\textbf{Lecturer.} Two identical electron layers of density $n$ lie a distance $d$ apart in a medium of dielectric constant $\epsilon$, both at filling $\nu=1/4$. A current density $j_1$ flows in layer 1; layer 2 carries none and develops the field $E_2=-\rho_Dj_1$. Predict the sign and size of the change in the drag resistivity $\rho_D$ when we (a) double the temperature $T$, (b) halve the magnetic field $B$ at fixed density, (c) halve $n$ and $B$ together, (d) double $d$, (e) double $\epsilon$, (f) switch the field off.

\textbf{Student.} Why should the drag law for half-filled layers apply at one quarter?

\textbf{Lecturer.} At $\nu=1/\phi$ with $\phi$ even, an electron carrying $\phi$ flux quanta is a composite fermion in zero mean field, so one derivation covers $\phi=2$ and $\phi=4$. We take each layer to be a clean, infinitely thin, spin-polarised, unpaired Fermi sea, with $k_F=\sqrt{4\pi n}$ and Fermi velocity $v_F$. There is no tunnelling, and screening is treated in the random-phase approximation. The compressibility $\chi=\partial n/\partial\mu$, defined without the Hartree energy, is positive and is held fixed in (a) to (e). Formulas are in Gaussian units.

With layer 1 an equilibrium liquid in slow uniform drift, the golden rule for momentum transfer gives
\begin{equation}
\rho_D=\frac{\hbar^2}{8\pi^2e^2n^2k_BT}\int_0^\infty\! q^3\,dq\int_0^\infty\! d\omega\,\frac{K(q,\omega)}{\sinh^2(\hbar\omega/2k_BT)},\qquad K=|U|^2(\mathrm{Im}\,\Pi)^2 .
\label{drag}
\end{equation}
Here $U$ is the screened interlayer interaction, and $\delta n=-\Pi W$ is a layer's response to a total potential energy $W\propto e^{i(qx-\omega t)}$.

\textbf{Student.} A Fermi sea in zero mean field ought to give the ordinary $T^2$ law.

\textbf{Lecturer.} The flux moves with the particles. A longitudinal current $j$ induces a transverse field $(\phi h/e^2)j$. That field drives a transverse current, whose flux induces a longitudinal field opposing $j$. For $q\ll k_F$ and $\omega\ll v_Fq$ the transverse conductivity of a clean Fermi sea is $\sigma_T=(e^2/h)k_F/q$, so to leading order in $q/k_F$ the longitudinal conductivity is $\sigma=(e^2/\phi h)^2/\sigma_T$. The continuity equation, $-i\omega\,\delta n=-(\sigma q^2/e^2)(W+\delta n/\chi)$, then yields
\begin{equation}
\Pi^{-1}=\chi^{-1}-i\gamma,\qquad \gamma=\frac{h\phi^2k_F\,\omega}{q^3}.
\label{response}
\end{equation}
The bare interaction is $V=2\pi e^2/\epsilon q$ within a layer and $Ve^{-qd}$ between layers. Screening the in-phase and out-of-phase channels separately gives
\begin{equation}
U=\frac{Ve^{-qd}}{[1+\Pi V(1+e^{-qd})][1+\Pi V(1-e^{-qd})]},
\end{equation}
and hence
\begin{equation}
K=\frac{V^2e^{-2qd}\,\gamma^2}{(A_+^2+\gamma^2)(A_-^2+\gamma^2)},\qquad A_\pm=\chi^{-1}+V(1\pm e^{-qd}).
\label{kernel}
\end{equation}
The two modes, $A_\pm-i\gamma=0$, decay at the rates $A_\pm q^3/h\phi^2k_F$.

\textbf{Student.} But $V$ diverges as $1/q$, so I get rates proportional to $q^2$.

\textbf{Lecturer.} For the in-phase mode you do. The out-of-phase mode carries no net charge, and its stiffness tends to that of a capacitor plus $\chi^{-1}$:
\begin{equation}
A_-\to\frac{2\pi e^2d}{\epsilon}(1+\alpha),\qquad \alpha=\frac{\epsilon}{2\pi e^2d\chi}.
\end{equation}
Its rate is $Dq^3$, which defines a thermal wave number $q_T$:
\begin{equation}
D=\frac{2\pi e^2d\,(1+\alpha)}{\epsilon h\phi^2k_F},\qquad \hbar Dq_T^3=k_BT .
\end{equation}
At $q\sim q_T$ and $\hbar\omega\sim k_BT$ we have $\gamma\sim A_-$. If $(1+\alpha)q_Td\ll1$, then $A_+$ tends to twice $V$, so that $A_+\gg\gamma$ and
\begin{equation}
K\simeq\frac14\,\frac{\omega^2}{\omega^2+D^2q^6}.
\label{small}
\end{equation}
Substitute $q=(\omega/D)^{1/3}x$ and $\omega=k_BTy/\hbar$ in \eqref{drag}, and use
\begin{equation}
\int_0^\infty\frac{x^3\,dx}{1+x^6}=\frac{\pi}{3\sqrt3},\qquad
\int_0^\infty\frac{y^{4/3}\,dy}{\sinh^2(y/2)}=4\,\Gamma(7/3)\,\zeta(4/3).
\end{equation}
With $(4\pi n)^2=k_F^4$ the result is
\begin{equation}
\rho_D=C\,\frac{h}{e^2}\left(\frac{q_T}{k_F}\right)^4=C\,\frac{h}{e^2}\left(\frac{T}{T_0}\right)^{4/3},\qquad C=\frac{\Gamma(7/3)\,\zeta(4/3)}{3\sqrt3}=0.825,
\label{law}
\end{equation}
\begin{equation}
k_BT_0=\hbar Dk_F^3=\frac{4\pi e^2nd}{\epsilon\phi^2}\,(1+\alpha).
\end{equation}
At half filling $k_BT_0=\pi e^2nd(1+\alpha)/\epsilon$; at $\nu=1/4$ it is a quarter of that. We have used $(1+\alpha)q_Td\ll1$, $q_T\ll k_F$ and $k_BT\ll\hbar v_Fq_T$, all of which hold as $T\to0$ because $q_T\propto T^{1/3}$.

\textbf{Student.} I want the signs before any arithmetic.

\textbf{Lecturer.} Equation \eqref{small} gives weight $1/4$ to fluctuations that relax slowly compared with the thermal frequency, and suppresses faster ones. Thus $\rho_D\propto q_T^4/n^2$: at fixed density, whatever slows the relaxation raises the drag. In (a), heating admits shorter wavelengths; $q_T$ grows by $2^{1/3}$ and the drag by $2^{4/3}$.

\textbf{Student.} In (b) the fermions see zero mean field before and after, with the same $k_F$. I predict no change.

\textbf{Lecturer.} Halving $B$ takes us to $\nu=1/2$, so $\phi$ drops from 4 to 2. The flux entered the opposing field twice, so $D$ quadruples and the drag falls by the factor $4^{-4/3}$.

\textbf{Student.} Then it falls in (c) too, since $D\propto1/k_F$ rises by $\sqrt2$.

\textbf{Lecturer.} That multiplies $q_T^4$ by $2^{-2/3}$. But the same current now needs twice the drift velocity, and the force acts on half as many electrons. The factor $1/n^2$ supplies 4, and the drag rises by $2^{4/3}$.

\textbf{Student.} In (d) the factor $e^{-2qd}$ should cut the drag exponentially.

\textbf{Lecturer.} The contributing wave numbers have $qd\ll1$. The separation acts through the capacitor: doubling $d$ multiplies $A_-$, and with it $D$, by $(2+\alpha)/(1+\alpha)$, where $\alpha$ is the initial value. The drag falls as the $4/3$ power of that factor.

\textbf{Student.} Surely (e) lowers it. The bare coupling is halved, and the golden rule squares it.

\textbf{Lecturer.} The coupling cancelled from the prefactor of \eqref{small}, because $Ve^{-qd}/A_+\to1/2$. It survives in the restoring force: $D$ is multiplied by $(1+2\alpha)/(2+2\alpha)$, which is less than one. Relaxation slows and the drag rises.

\textbf{Student.} Then I send $\epsilon$ to infinity and get drag without interaction.

\textbf{Lecturer.} In that limit $\alpha$ diverges while $q_T$ stays finite, which violates $(1+\alpha)q_Td\ll1$. The unexpanded kernel \eqref{kernel} vanishes there as $V^2$.

\textbf{Student.} So the signs rest on that expansion. Do they survive at a finite temperature?

\textbf{Lecturer.} Take a model bilayer with $n=10^{11}\,\mathrm{cm}^{-2}$, $d=30\,\mathrm{nm}$ and $T=0.02\,\mathrm{K}$, and assume $\epsilon=13$ and $\alpha=0.1$. Quarter filling requires $B=16.5\,\mathrm{T}$. Then $T_0=33.3\,\mathrm{K}$, $q_T/k_F=0.084$ and $q_Td=0.28$, and \eqref{law} gives $\rho_D=1.08\,\Omega$.

Evaluating \eqref{drag} with the unexpanded kernel \eqref{kernel}, and with \eqref{response} taken at all $q$ and $\omega$, gives $0.868\,\Omega$. That is $0.80$ times the power law; at a thousandth of the temperature the quotient is $0.986$. The table lists the factor by which each change multiplies the model's drag, each column referred to its own initial value.

\begin{center}
\begin{tabular}{llcc}
\hline
Change & Predicted factor & Power law & Unexpanded kernel\\
\hline
(a) double $T$ & $2^{4/3}$ & $2.52$ & $2.35$\\
(b) halve $B$ & $4^{-4/3}$ & $0.157$ & $0.173$\\
(c) halve $n$ and $B$ & $2^{4/3}$ & $2.52$ & $2.59$\\
(d) double $d$ & $[(1+\alpha)/(2+\alpha)]^{4/3}$ & $0.422$ & $0.372$\\
(e) double $\epsilon$ & $[(2+2\alpha)/(1+2\alpha)]^{4/3}$ & $2.24$ & $1.99$\\
\hline
\end{tabular}
\end{center}

All five signs survive, and each factor lies within a fifth of its prediction.

The wave number $q$ shows where the power law errs: we do the frequency integral in \eqref{drag}, write $\rho_D=(h/e^2)(q_T/k_F)^4\int_0^\infty F\,d(q/q_T)$, and plot $F$ for the model bilayer at $\nu=1/4$ with $\alpha=0.1$. The small-$q$ kernel \eqref{small} gives a curve of area $C$ with most of its weight at $q$ of order $q_T$ or below. At $T=0.02\,\mathrm{K}$, where $q_Td=0.28$, the unexpanded kernel gives a lower curve enclosing 0.80 of that area; at a thousandth of the temperature it nearly coincides with the small-$q$ curve.

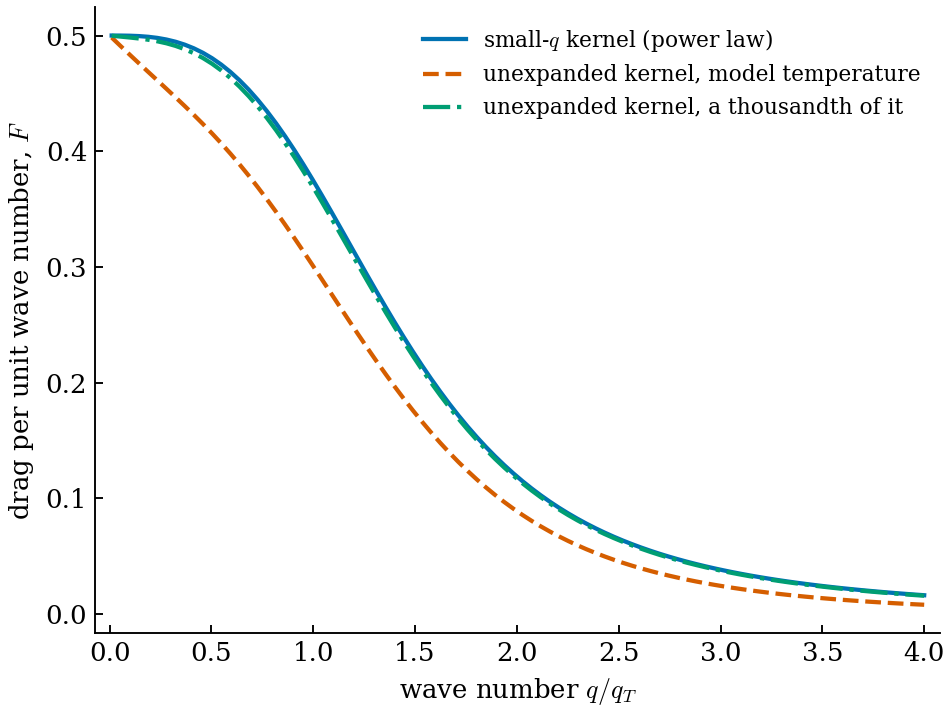

\textbf{Student.} For (f) I cannot just put $\phi=0$, since $T_0$ would be infinite.

\textbf{Lecturer.} Without attached flux we need the ordinary Landau damping of the Fermi sea. Keep the layers spin-polarised, so that $k_F$ is unchanged. For $q\ll k_F$ and $\omega\ll v_Fq$ the response is $\Pi=(k_F/hv_F)(1+i\omega/v_Fq)$, so $\gamma=h\omega/k_Fq$, smaller than in \eqref{response} by $(q/\phi k_F)^2$. As $T\to0$ we can now drop $\gamma^2$ from the denominator of \eqref{kernel} without making the $q$ integral diverge. Then $K\propto\omega^2$ and $\rho_D\propto T^2$. The separation cuts off the integral at $q\sim1/d$, so this long-wavelength form presupposes $k_Fd\gg1$ and $k_BT\ll\hbar v_F/d$.

Dropping $\gamma^2$ and $\chi^{-1}$ from the denominator increases $K$, so $K\le\frac14\gamma^2/(V\sinh qd)^2$. With $\int_0^\infty x^3dx/\sinh^2x=3\zeta(3)/2$ and $\int_0^\infty y^2dy/\sinh^2(y/2)=4\pi^2/3$,
\begin{equation}
\rho_D(B=0)\le\frac{\zeta(3)}{32\pi}\,\frac{h}{e^2}\left(\frac{\epsilon k_BT}{e^2nk_Fd^2}\right)^2 .
\end{equation}
For our model this bound is $7.3 \times 10^{-6}\,\Omega$, below the unexpanded result at $\nu=1/4$ by a factor of $1.2 \times 10^{5}$. Switching the field off lowers the drag more than any of the other changes, and as $T\to0$ the ratio of the quarter-filled drag to the zero-field drag grows as $T^{-2/3}$.